# Multipole rates of a three-site emitter near a planar surface

An electric $2^l$-pole transition near a planar structure decays at a rate proportional to $\int dq\,q^{2l}\,\mathrm{Im}\,r_p(q,\omega)\,e^{-2qz}$. One electron on three sites shows this law for $l=1$ and $l=2$ in closed form. The model is a column of three sites in a lossless dielectric host, placed above a lossy half-space or above a conducting sheet.

## Premises and conventions

Units are SI and fields vary as $e^{-i\omega t}$. The surface is the plane of height zero. The emitter is centred at height $z$ in a lossless host of relative permittivity $\varepsilon_h$, where the wavenumber is $k=\sqrt{\varepsilon_h}\,\omega/c$. The structure is isotropic in its plane and in its ground state. Its response is treated without retardation, which presumes that the relevant in-plane wavenumbers $q$ far exceed the wavenumbers of light in the media.

A source potential with in-plane wavevector $\mathbf q$ and amplitude $\phi_0$ at the surface produces the reflected potential $-r_p\phi_0\,e^{i\mathbf q\cdot\mathbf R-qz'}$ at height $z'$. For a local half-space of permittivity $\varepsilon_s$,

$$r_p=\frac{\varepsilon_s-\varepsilon_h}{\varepsilon_s+\varepsilon_h}.$$

Passivity gives $\mathrm{Im}\,r_p\ge 0$.

## The general law

The Coulomb kernel has the plane-wave form

$$\frac{1}{|\mathbf r-\mathbf r'|}=\int\frac{d^2q}{2\pi q}\,e^{i\mathbf q\cdot(\mathbf R-\mathbf R')-q|z_r-z_{r'}|},$$

where $z_r$ and $z_{r'}$ are the heights of the two points. A unit charge at $\mathbf r'$ therefore creates the reflected potential

$$g(\mathbf r,\mathbf r')=-\frac{1}{4\pi\varepsilon_0\varepsilon_h}\int\frac{d^2q}{2\pi q}\,r_p\,e^{i\mathbf q\cdot(\mathbf R-\mathbf R')-q(z_r+z_{r'})}.$$

Let $\rho$ be the transition charge density. Fermi's golden rule, combined with the fluctuation-dissipation theorem at zero temperature, gives the decay rate into the structure:

$$\Gamma=-\frac{2}{\hbar}\,\mathrm{Im}\iint\rho^*(\mathbf r)\,g(\mathbf r,\mathbf r')\,\rho(\mathbf r')\,d^3r\,d^3r'.$$

Measure positions from the emitter centre, $\mathbf s=(\mathbf X,\zeta)$. Then

$$\Gamma=\frac{2}{4\pi\varepsilon_0\varepsilon_h\hbar}\int\frac{d^2q}{2\pi q}\,\mathrm{Im}\,r_p\,e^{-2qz}\,|F(\mathbf q)|^2,\qquad F(\mathbf q)=\int\rho(\mathbf s)\,e^{-i\mathbf q\cdot\mathbf X-q\zeta}\,d^3s.$$

The exponent in $F$ is $\mathbf p\cdot\mathbf s$ with $\mathbf p=(-i\mathbf q,-q)$, and $\mathbf p\cdot\mathbf p=-q^2+q^2=0$. Each term $(\mathbf p\cdot\mathbf s)^l/l!$ of its expansion is thus a harmonic polynomial of degree $l$. It selects the $2^l$-pole moment and scales as $q^l$. Since $d^2q/q=dq\,d\varphi$, a pure $2^l$-pole has

$$\Gamma_l\propto\int_0^\infty dq\,q^{2l}\,\mathrm{Im}\,r_p(q,\omega)\,e^{-2qz}.$$

If $\mathrm{Im}\,r_p=\mathcal R$ does not depend on $q$, the integral is $\mathcal R\,(2l)!/(2z)^{2l+1}$. The emission rate in the unbounded host scales as $k^{2l+1}$, so the enhancement scales as $(kz)^{-(2l+1)}$.

## Three sites

Place point-like orbitals at $\zeta=-a,0,a$ on a line normal to the surface, with $z>a$. The Hamiltonian has equal site energies and hopping $-t$ between neighbours:

$$H=-t\begin{pmatrix}0&1&0\\1&0&1\\0&1&0\end{pmatrix}.$$

Its eigenstates, with site amplitudes listed from bottom to top, are

$$|g\rangle=\tfrac12(1,\sqrt2,1),\quad |d\rangle=\tfrac{1}{\sqrt2}(1,0,-1),\quad |s\rangle=\tfrac12(1,-\sqrt2,1),$$

with energies $-\sqrt2\,t$, $0$ and $\sqrt2\,t$.

The product of two amplitudes on a site, times $-e$, is the transition charge there:

- $d\to g$: charges $-\frac{e}{2\sqrt2}(1,0,-1)$. The lowest moment is a dipole of magnitude $M_1=ea/\sqrt2$.
- $s\to g$: charges $-\frac e4(1,-2,1)$. The total charge and the dipole vanish, and the lowest moment is $|\sum_n\rho_n\zeta_n^2|=M_2=ea^2/2$.

These charges do not depend on $t$. Two columns with $t=\hbar\omega/\sqrt2$ and $t=\hbar\omega/(2\sqrt2)$ therefore place the dipole and the quadrupole transition at the same frequency $\omega$. Below, $\Gamma_2$ is the partial rate of $s\to g$.

Summing the site charges with weights $e^{-q\zeta}$ gives $|F|=e f_l(qa)$, where

$$f_1(x)=\frac{\sinh x}{\sqrt2},\qquad f_2(x)=\sinh^2\frac x2 .$$

With the velocity $v=e^2/(4\pi\varepsilon_0\varepsilon_h\hbar)$ the rates are

$$\Gamma_l=2v\int_0^\infty dq\,\mathrm{Im}\,r_p\,e^{-2qz}f_l(qa)^2 .$$

## Closed form above a local half-space

For constant $\mathcal R$ the integrals are sums of exponentials. The first is

$$\int_0^\infty\sinh^2(qa)\,e^{-2qz}dq=\frac14\left[\frac{z}{z^2-a^2}-\frac1z\right]=\frac{a^2}{4z(z^2-a^2)}.$$

For the second, $\sinh^4(x/2)=\frac18(\cosh2x-4\cosh x+3)$ gives

$$\int_0^\infty\sinh^4\!\left(\tfrac{qa}{2}\right)e^{-2qz}dq=\frac18\left[\frac{z}{2(z^2-a^2)}-\frac{8z}{4z^2-a^2}+\frac{3}{2z}\right]=\frac{3a^4}{16z(z^2-a^2)(4z^2-a^2)}.$$

Over the common denominator the terms in $z^4$ and $a^2z^2$ cancel, which leaves $a^4$ in the numerator. The rates are

$$\Gamma_1=\frac{v\mathcal R\,a^2}{4z(z^2-a^2)},\qquad \Gamma_2=\frac{3v\mathcal R\,a^4}{8z(z^2-a^2)(4z^2-a^2)},$$

and their ratio is

$$\boxed{\frac{\Gamma_2}{\Gamma_1}=\frac{3a^2}{2(4z^2-a^2)}\;\longrightarrow\;\frac38\left(\frac az\right)^2\quad(a\ll z).}$$

The leading powers are $\Gamma_1\to v\mathcal Ra^2/(4z^3)$ and $\Gamma_2\to3v\mathcal Ra^4/(32z^5)$, as the general law requires. The factor $1/(1-a^2/z^2)$ in $\Gamma_1$ comes from the higher odd moments of the same charges. Its first correction is $(a/z)^2$.

## The same column in the unbounded host

Far from the surface the column emits photons. Its current runs along the axis. Charge conservation fixes the Fourier component for emission at angle $\theta$ to the axis, with $u=\cos\theta$: $ku\,\tilde j_z=\omega\tilde\rho$. The density $\tilde\rho$ is the sum of site charges with weights $e^{-iku\zeta}$, so $|\tilde\rho|=e|f_l(ikau)|$. The two transverse polarisations together contribute the factor $1-u^2$, and the golden rule gives

$$\Gamma_l^0=\frac{k^3}{8\pi^2\varepsilon_0\varepsilon_h\hbar\omega^2}\int d\Omega\,(1-u^2)|\tilde j_z|^2=vk\int_{-1}^{1}du\,(1-u^2)\frac{|f_l(ikau)|^2}{u^2}.$$

Here $|f_1(ix)|^2=\frac12\sin^2x$ and $|f_2(ix)|^2=\sin^4(x/2)$. For $ka\ll1$,

$$\Gamma_1^0=\frac23\,v k^3a^2,\qquad \Gamma_2^0=\frac{1}{60}\,v k^5a^4,\qquad \frac{\Gamma_2^0}{\Gamma_1^0}=\frac{(ka)^2}{40}.$$

The next term multiplies $\Gamma_1^0$ by $1-(ka)^2/15$. The expansion parameter is $(ka)^2$ in the host and $(a/z)^2$ near the half-space.

With these leading host rates the enhancements are

$$\frac{\Gamma_1}{\Gamma_1^0}=\frac{3\mathcal R}{8k^3z(z^2-a^2)}\to\frac{3\mathcal R}{8(kz)^3},\qquad
\frac{\Gamma_2}{\Gamma_2^0}=\frac{45\mathcal R}{2k^5z(z^2-a^2)(4z^2-a^2)}\to\frac{45\mathcal R}{8(kz)^5}.$$

## Comparison with every order

Consider a transition density on the surface normal whose lowest non-zero moment is $M_l=\int\rho\,\zeta^l d^3s$. To leading order $F=(-q)^lM_l/l!$, hence

$$\Gamma_l=\frac{2|M_l|^2}{4\pi\varepsilon_0\varepsilon_h\hbar}\,\frac{(2l)!}{(l!)^2}\,\frac{\mathcal R}{(2z)^{2l+1}}.$$

In the host, let $\Gamma_l^0$ denote the partial rate into electric $2^l$-pole radiation. For a source small compared with the wavelength it is

$$\Gamma_l^0=\frac{2(l+1)(2l+1)}{l\,[(2l+1)!!]^2}\,\frac{k^{2l+1}|M_l|^2}{4\pi\varepsilon_0\varepsilon_h\hbar}.$$

The moment cancels in the quotient:

$$\frac{\Gamma_l}{\Gamma_l^0}=C_l\,\frac{\mathcal R}{(kz)^{2l+1}},\qquad C_l=\frac{l\,(2l)!\,[(2l+1)!!]^2}{2^{2l+1}(l!)^2(l+1)(2l+1)}.$$

This yields $C_1=3/8$ and $C_2=45/8$, the coefficients found from the three sites.

## Numbers for the half-space

Take an assumed transition energy of 0.1 eV, an assumed site spacing of 1 nm and an assumed host permittivity of 4. The half-space has an assumed permittivity $\varepsilon_s=$ 12 $+\,i\,$6, so $\mathcal R=$ 0.164. The heights in the table are also assumed. All results belong to this model.

| $z$ (nm) | $\Gamma_1$ (s⁻¹) | $\Gamma_2$ (s⁻¹) | $\Gamma_2/\Gamma_1$ | $\frac38(a/z)^2$ |
|---|---|---|---|---|
| 5 | 1.87 × 10¹¹ | 2.84 × 10⁹ | 0.0152 | 0.0150 |
| 10 | 2.27 × 10¹⁰ | 8.54 × 10⁷ | 0.00376 | 0.00375 |
| 20 | 2.82 × 10⁹ | 2.64 × 10⁶ | 9.38 × 10⁻⁴ | 9.37 × 10⁻⁴ |

In the unbounded host, $\Gamma_1^0=$ 3.80 × 10⁵ s⁻¹ and $\Gamma_2^0=$ 0.00975 s⁻¹, with the ratio 2.57 × 10⁻⁸. At $z=$ 10 nm the dipole enhancement is 5.98 × 10⁴ and the quadrupole enhancement is 8.75 × 10⁹. The surface thus raises the quadrupole-to-dipole ratio by the factor

$$\frac{\Gamma_2/\Gamma_1}{\Gamma_2^0/\Gamma_1^0}=\frac{60}{k^2(4z^2-a^2)},$$

which is 1.46 × 10⁵ at this height.

The exponent between the first and last heights is $\ln(\Gamma_{\rm first}/\Gamma_{\rm last})/\ln(z_{\rm last}/z_{\rm first})$. It is 3.03 for the dipole and 5.03 for the quadrupole. Both exceed the point-multipole values 3 and 5, because the finite-size factors $1/(1-a^2/z^2)$ and $1/(1-a^2/4z^2)$ decrease with $z$.

At the largest height $kz=$ 0.0203 and $\sqrt{|\varepsilon_s|}\,\omega z/c=$ 0.0371. Both are below 0.05, consistent with the nonretarded premise.

## Turning the column parallel to the surface

For a column parallel to the surface, $qa$ is replaced by $iqa\cos\varphi$ in $f_l$. The rate contains the averages over $\varphi$:

$$\left\langle\tfrac12\sin^2(x\cos\varphi)\right\rangle=\frac{1-J_0(2x)}{4},\qquad \left\langle\sin^4\!\left(\tfrac{x\cos\varphi}{2}\right)\right\rangle=\frac{3-4J_0(x)+J_0(2x)}{8}.$$

With $\int_0^\infty J_0(bq)e^{-2qz}dq=1/\sqrt{4z^2+b^2}$,

$$\Gamma_1^\parallel=\frac{v\mathcal R}{4}\left[\frac1z-\frac{1}{\sqrt{z^2+a^2}}\right],\qquad
\Gamma_2^\parallel=\frac{v\mathcal R}{4}\left[\frac{3}{2z}-\frac{4}{\sqrt{4z^2+a^2}}+\frac{1}{2\sqrt{z^2+a^2}}\right].$$

For $a\ll z$ these become $1/2$ and $3/8$ of the perpendicular rates, the averages of $\cos^2\varphi$ and $\cos^4\varphi$. The orientation changes the coefficients and leaves the powers $z^{-3}$ and $z^{-5}$ intact.

## Decay into a sheet plasmon

Replace the half-space by a conducting sheet with the host on both sides, and return to the perpendicular column. A Drude sheet of carrier density $n_s$, mass $m_s$ and damping rate $\gamma$ has the conductivity $\sigma=in_se^2/[m_s(\omega+i\gamma)]$. Charge conservation and Coulomb's law on the sheet give

$$r_p=\frac{q}{q-Q},\qquad Q=\frac{2\varepsilon_0\varepsilon_hm_s\,\omega(\omega+i\gamma)}{n_se^2}=q_p+i\kappa .$$

For $\kappa\to0$,

$$\mathrm{Im}\,r_p=\frac{q\kappa}{(q-q_p)^2+\kappa^2}\to\pi q_p\,\delta(q-q_p).$$

The three-site rates follow at once:

$$\Gamma_1=\pi vq_p\sinh^2(q_pa)\,e^{-2q_pz},\qquad \Gamma_2=2\pi vq_p\sinh^4\!\left(\tfrac{q_pa}{2}\right)e^{-2q_pz},$$

$$\boxed{\frac{\Gamma_2}{\Gamma_1}=\frac12\tanh^2\frac{q_pa}{2}\;\longrightarrow\;\frac{(q_pa)^2}{8}\quad(q_pa\ll1).}$$

With the confinement $\eta=q_p/k$ and $q_pa\ll1$, the enhancements are

$$\frac{\Gamma_1}{\Gamma_1^0}=\frac{3\pi}{2}\,\eta^3e^{-2\eta kz},\qquad \frac{\Gamma_2}{\Gamma_2^0}=\frac{15\pi}{2}\,\eta^5e^{-2\eta kz}.$$

They have the general form $\eta^{2l+1}e^{-2\eta kz}$. A single plasmon fixes the wavenumber, so the ratio of successive orders is set by $(q_pa)^2=(\eta ka)^2$ and does not depend on $z$. The ratio $(a/z)^2$ returns when $q_p$ is matched to the height. At fixed $z$ and $\omega$, the function $q_p^{2l+1}e^{-2q_pz}$ is largest at $q_p=(2l+1)/(2z)$, and then $q_pa$ is proportional to $a/z$.

For an assumed sheet density of 10¹³ cm⁻² and an assumed mass of 0.2 electron masses, $q_p=$ 0.116 nm⁻¹ and $\eta=$ 114. At $z=$ 10 nm:

| Quantity | dipole | quadrupole |
|---|---|---|
| three-site rate (s⁻¹) | 2.65 × 10¹¹ | 4.45 × 10⁸ |
| three-site enhancement | 6.98 × 10⁵ | 4.56 × 10¹⁰ |
| point-multipole enhancement | 6.94 × 10⁵ | 4.55 × 10¹⁰ |

The ratio $\Gamma_2/\Gamma_1$ is 0.00168, and its limit $(q_pa)^2/8$ is 0.00168. The two forms of the enhancement differ by the factors $[\sinh(q_pa)/(q_pa)]^2$ and $[\sinh(q_pa/2)/(q_pa/2)]^4$, which contain the higher moments of the three-site charges.

The local half-space and the sheet plasmon are compared through the ratio $\Gamma_2/\Gamma_1$ as a function of the height $z$, for the perpendicular column with $a=$ 1 nm and, for the sheet, $q_p=$ 0.116 nm⁻¹. Above the half-space the ratio falls with height, while the single plasmon wavenumber keeps it constant above the sheet. The curves cross at $z=$ 15.0 nm, and closer to the surface the half-space gives the quadrupole the larger relative rate.

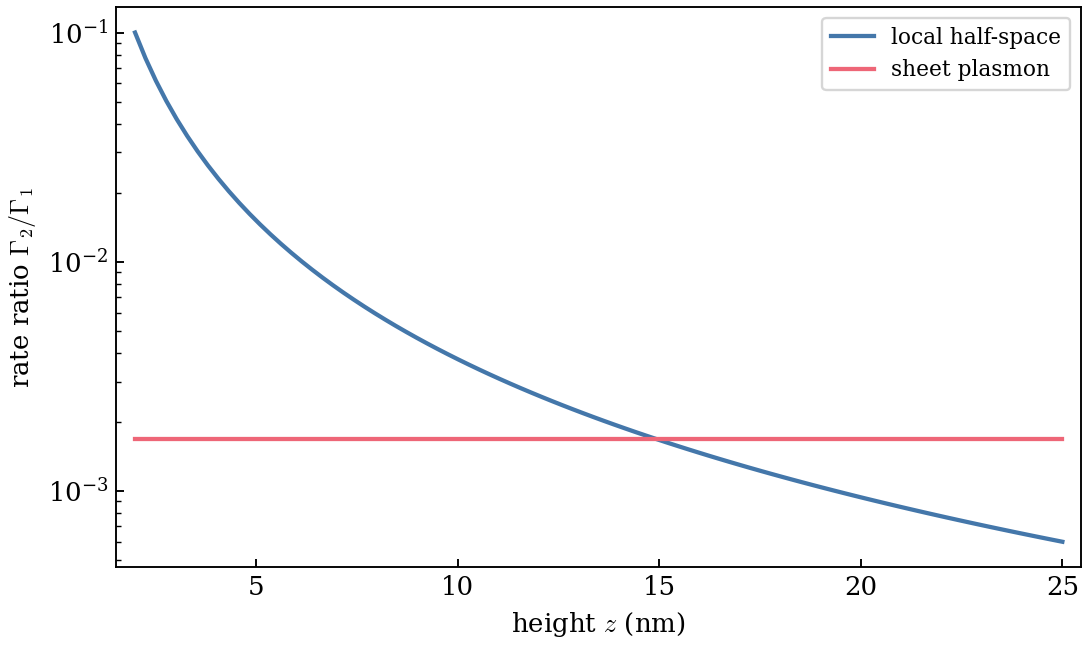

